# Jamming of dissociative adsorption along a row of sites

**Question.** A Cl₂ molecule dissociates on a zigzag chain of the GaAs(110) kind and occupies two neighbouring sites. How does the coverage grow during the modification step, and where does it stop?

## 1. Premises and conventions

I treat the chain as a model row, with these premises.

1. The row is infinitely long. Its sites are the surface atoms, alternately Ga and As, and each site holds at most one Cl atom. A *link* joins two neighbouring sites, so every link joins one Ga site to one As site.
2. A molecule adsorbs on a link if both of its sites are empty. Its two atoms then fill these two sites.
3. Every empty link is filled at the same rate $k$, whatever the state of the rest of the row. Arrivals on different links are independent.
4. Adsorbed atoms neither move nor desorb. No molecule bridges two chains, and no molecule adsorbs on a single site.
5. The row is empty at $t=0$.

The coverage $\theta$ is the fraction of filled sites, so $\theta=1$ means one Cl atom on every site. The rate $k$ counts molecules per empty link, not atoms per site.

Let $P_n(t)$ be the probability that $n$ given consecutive sites are all empty. The premises treat all links alike, so $P_n$ does not depend on where the run starts. In particular,

$$\theta(t)=1-P_1(t),\qquad P_n(0)=1 .$$

## 2. Rate equations for empty runs

I follow a run of $n$ empty sites through a short time $dt$. Because adsorption is irreversible, a run that has lost its emptiness never regains it. There is a loss term and no gain term.

The run can be lost in two ways.

- **A molecule lands inside it.** The run contains $n-1$ links, all of them empty. The contribution to the loss is $(n-1)k\,P_n\,dt$.
- **A molecule lands across an end.** Such a link joins an end site of the run to its outer neighbour. The neighbour must be empty as well, which makes a run of $n+1$ empty sites. There are two ends, so the contribution is $2k\,P_{n+1}\,dt$.

Two arrivals within $dt$ contribute at order $dt^2$ and drop out of the derivative. Hence, for every $n\ge 1$,

$$\frac{dP_n}{dt}=-(n-1)k\,P_n-2k\,P_{n+1}. \tag{1}$$

For $n=1$ the first term vanishes, and

$$\frac{d\theta}{dt}=2k\,P_2. \tag{2}$$

This agrees with direct counting. There is one link per site, a fraction $P_2$ of the links is empty, and each event fills two sites.

## 3. Solving the hierarchy

Equation (1) couples each $P_n$ to the next one. I remove the first term on its right by writing

$$P_n(t)=e^{-(n-1)kt}\,Q_n(t).$$

The derivative of the exponential cancels $-(n-1)kP_n$. What remains is

$$e^{-(n-1)kt}\frac{dQ_n}{dt}=-2k\,e^{-nkt}Q_{n+1}
\quad\Longrightarrow\quad
\frac{dQ_n}{dt}=-2k\,e^{-kt}Q_{n+1}.$$

With the new variable $u=1-e^{-kt}$ I have $du=k e^{-kt}dt$, and therefore

$$\frac{dQ_n}{du}=-2Q_{n+1},\qquad Q_n=1\ \text{at}\ u=0 .$$

Neither the equation nor the initial value distinguishes one $n$ from another, so I try a $Q$ that is the same for all $n$. It obeys $dQ/du=-2Q$, which gives $Q=e^{-2u}$. Thus

$$P_n(t)=\exp\!\left[-(n-1)kt-2\left(1-e^{-kt}\right)\right]. \tag{3}$$

**Why there is no other solution.** The hierarchy is infinite, so I check that the trial form has not missed the true probabilities. Let $D_n$ be the difference between the true $P_n$ and expression (3). Both lie between 0 and 1, so $|D_n|\le 1$. Both satisfy (1) with the same initial values, so $D_n(0)=0$ and

$$D_n(t)=-2k\int_0^t e^{-(n-1)k(t-s)}D_{n+1}(s)\,ds .$$

The exponential is at most 1, hence

$$|D_n(t)|\le 2k\int_0^t|D_{n+1}(s)|\,ds .$$

I insert this bound into itself $M$ times and use $|D_{n+M}|\le1$ at the end:

$$|D_n(t)|\le\frac{(2kt)^M}{M!}.$$

The right side tends to zero as $M\to\infty$ at any fixed $t$. So $D_n=0$, and (3) is the solution.

## 4. Coverage and the jamming limit

Setting $n=1$ in (3) gives the coverage:

$$\boxed{\;\theta(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right]\;} \tag{4}$$

As $t\to\infty$ the inner exponential vanishes, and

$$\boxed{\;\theta_J=1-e^{-2}\;} \tag{5}$$

which is 0.8647. A fraction $e^{-2}$, or 0.1353, of the sites stays empty.

From (3), $P_2\to0$ in the same limit. No two neighbouring sites are then both empty, so each remaining vacancy stands alone between two filled sites. By premise 2 it cannot take a molecule. This is the jammed state.

The rate $k$ has dropped out of (5). Within the model, a higher pressure or a larger sticking probability brings the row to its final coverage sooner but does not change that coverage.

The last part of the approach follows from subtracting (4) from (5):

$$\theta_J-\theta(t)=e^{-2}\left[\exp\!\left(2e^{-kt}\right)-1\right]\;\longrightarrow\;2e^{-2}e^{-kt}
\qquad(kt\to\infty).$$

The arrow means that the ratio of the two sides tends to 1. The final approach is exponential with rate $k$.

## 5. The uptake rate as a function of coverage

I want the rate in terms of $\theta$ instead of time. Equation (3) gives $P_2=e^{-kt}P_1$, and (4) gives

$$e^{-kt}=1+\tfrac12\ln(1-\theta).$$

Inserting both in (2),

$$\frac{d\theta}{dt}=2k\,(1-\theta)\left[1+\tfrac12\ln(1-\theta)\right]. \tag{6}$$

The bracket vanishes at $\theta=1-e^{-2}$, which is the jamming limit again.

At small coverage the product of the two factors is $1-\tfrac32\theta+O(\theta^2)$. I can check this slope by counting. On an empty closed row of $N$ sites, with $N$ large, the first molecule disables its own link and the link on either side, three links out of $N$. It raises the coverage by $2/N$. The fraction of usable links therefore falls by $3/N=\tfrac32\theta$, as found.

**Comparison with independent sites.** If I treated neighbouring sites as independent, I would replace $P_2$ by $P_1^2=(1-\theta)^2$. Equation (2) would become $d\theta/dt=2k(1-\theta)^2$, with the solution

$$\theta_{\rm ind}(t)=\frac{2kt}{1+2kt},$$

which runs to full coverage. The error lies in the correlation between neighbours. From (3),

$$\frac{P_2}{P_1^2}=\exp\!\left[2\left(1-e^{-kt}\right)-kt\right].$$

The exponent starts at zero with slope $+1$ in $kt$, is concave, and tends to $-\infty$. It therefore has one positive zero, at $kt=$ 1.59, where the coverage is 0.797. Below that coverage, empty sites sit next to each other more often than independence would predict, because molecules remove sites in adjacent pairs. Above it, empty pairs are rarer than predicted, because the vacancies that are left are increasingly isolated ones.

The exact coverage levels off at the jamming limit, while the independent-site curve passes through that limit and keeps rising. Both are plotted against $kt$ for a row that is empty at the start, so no value of $k$ has to be chosen. The two coverages cross at $kt=$ 2.75, later than the point where $P_2=P_1^2$, because the exact curve first has to lose the lead it has gained.

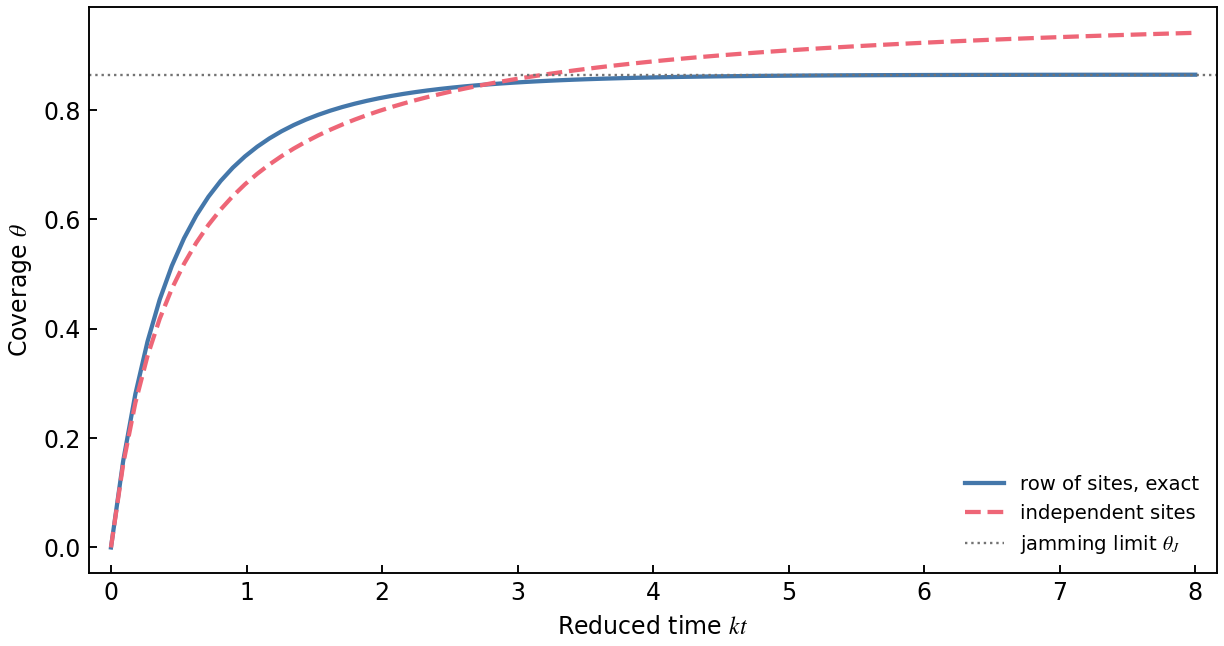

## 6. An independent check from finite rows

I now derive the jamming limit again without the hierarchy (1). Take an open row of $N$ sites, initially empty, and let $V_N$ be the mean number of vacancies after it has jammed. Clearly $V_0=0$ and $V_1=1$.

For $N\ge2$ the first molecule lands on any of the $N-1$ links with equal probability. It leaves two separate segments of $i$ and $N-2-i$ sites, with $i=0,\dots,N-2$. No later molecule can span the filled pair, so the segments jam independently. Averaging over $i$, each length occurs twice:

$$(N-1)V_N=2\sum_{j=0}^{N-2}V_j. \tag{7}$$

With an empty sum read as zero, (7) also holds for $N=0$ and $N=1$. I define $G(x)=\sum_{N\ge0}V_Nx^N$, which converges for $|x|<1$ because $0\le V_N\le N$. Multiplying (7) by $x^N$ and summing over $N$ gives

$$xG'-G=\frac{2x^2}{1-x}\,G .$$

For $0<x<1$ I divide by $xG$:

$$\frac{G'}{G}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integration, with the constant fixed by $G/x\to V_1=1$ as $x\to0$, yields

$$G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

Since $x/(1-x)^2=\sum_{r\ge1}r\,x^r$, the coefficient of $x^N$ is

$$V_N=\sum_{m=0}^{N-1}(N-m)\frac{(-2)^m}{m!}. \tag{8}$$

The shortest rows can be counted by hand. Equation (8) gives $V_2=0$ and $V_3=1$, as it must. It also gives $V_4=\tfrac23$: one of the three possible first landings, the central one, leaves two single vacancies, and the other two leave a pair that fills later.

For long rows I extend the sum in (8) to infinity. The added terms form the tail of a convergent series and tend to zero as $N\to\infty$. Using $\sum_m(-2)^m/m!=e^{-2}$ and $\sum_m m(-2)^m/m!=-2e^{-2}$,

$$V_N-(N+2)\,e^{-2}\longrightarrow0 .$$

The vacancy fraction $V_N/N$ tends to $e^{-2}$, in agreement with (5). The two ends of a long open row together add $2e^{-2}$ vacancies to the mean number.

## 7. The rate per link from the gas flux

For the illustration I need $k$. I take Cl₂ as an ideal gas at temperature $T$ and pressure $p$, with molecular mass $m$. The Hertz–Knudsen law gives the number of molecules striking unit area per unit time:

$$J=\frac{p}{\sqrt{2\pi m k_BT}} .$$

Let the surface consist of long parallel chains with $n_s$ sites per unit area. A long chain has one link per site, so there are also $n_s$ links per unit area. Let $S_0$ be the probability that a molecule striking the empty surface adsorbs dissociatively. Equating the two expressions for the initial number of adsorption events per area and time, $k\,n_s=S_0J$, I get

$$k=\frac{S_0J}{n_s}. \tag{9}$$

To find the time at which the coverage reaches a fraction $f$ of its jamming value, with $0<f<1$, I set $\theta=f\theta_J$ in the expression for $e^{-kt}$ from section 5:

$$t_f=-\frac1k\ln\!\left[1+\tfrac12\ln(1-f\theta_J)\right]. \tag{10}$$

## 8. Numerical illustration: Cl₂ on a model GaAs(110) surface

The gas has $T=$ 300 K, $p=$ 10⁻⁴ Pa and a molecular mass of 70.9 amu. For the surface I assume a site density $n_s=$ 9 × 10¹⁴ cm⁻² and an initial sticking probability $S_0=$ 0.5. The times below rest on these two assumed parameters and belong to the model. I ask for the time to reach a fraction $f=$ 0.99 of the jamming coverage.

| Quantity | Value |
|---|---|
| Flux $J$ | 1.81 × 10¹⁴ cm⁻² s⁻¹ |
| Rate per empty link $k$, from (9) | 0.100 s⁻¹ |
| Time $t_f$, from (10) | 34.6 s |
| Coverage at $t_f$, from (4) | 0.856 |
| Jamming coverage $\theta_J$ | 0.865 |
| Vacancies per area at jamming, $n_se^{-2}$ | 1.22 × 10¹⁴ cm⁻² |

At $t_f$ the independent-site formula of section 5 would give a coverage of 0.874, which already exceeds the jamming limit.

Each molecule covers one Ga and one As site, so the vacancies at jamming are shared equally between the two species: 6.09 × 10¹³ cm⁻² on each. In this model a longer Cl₂ exposure does not fill them, because none has an empty neighbour on its chain.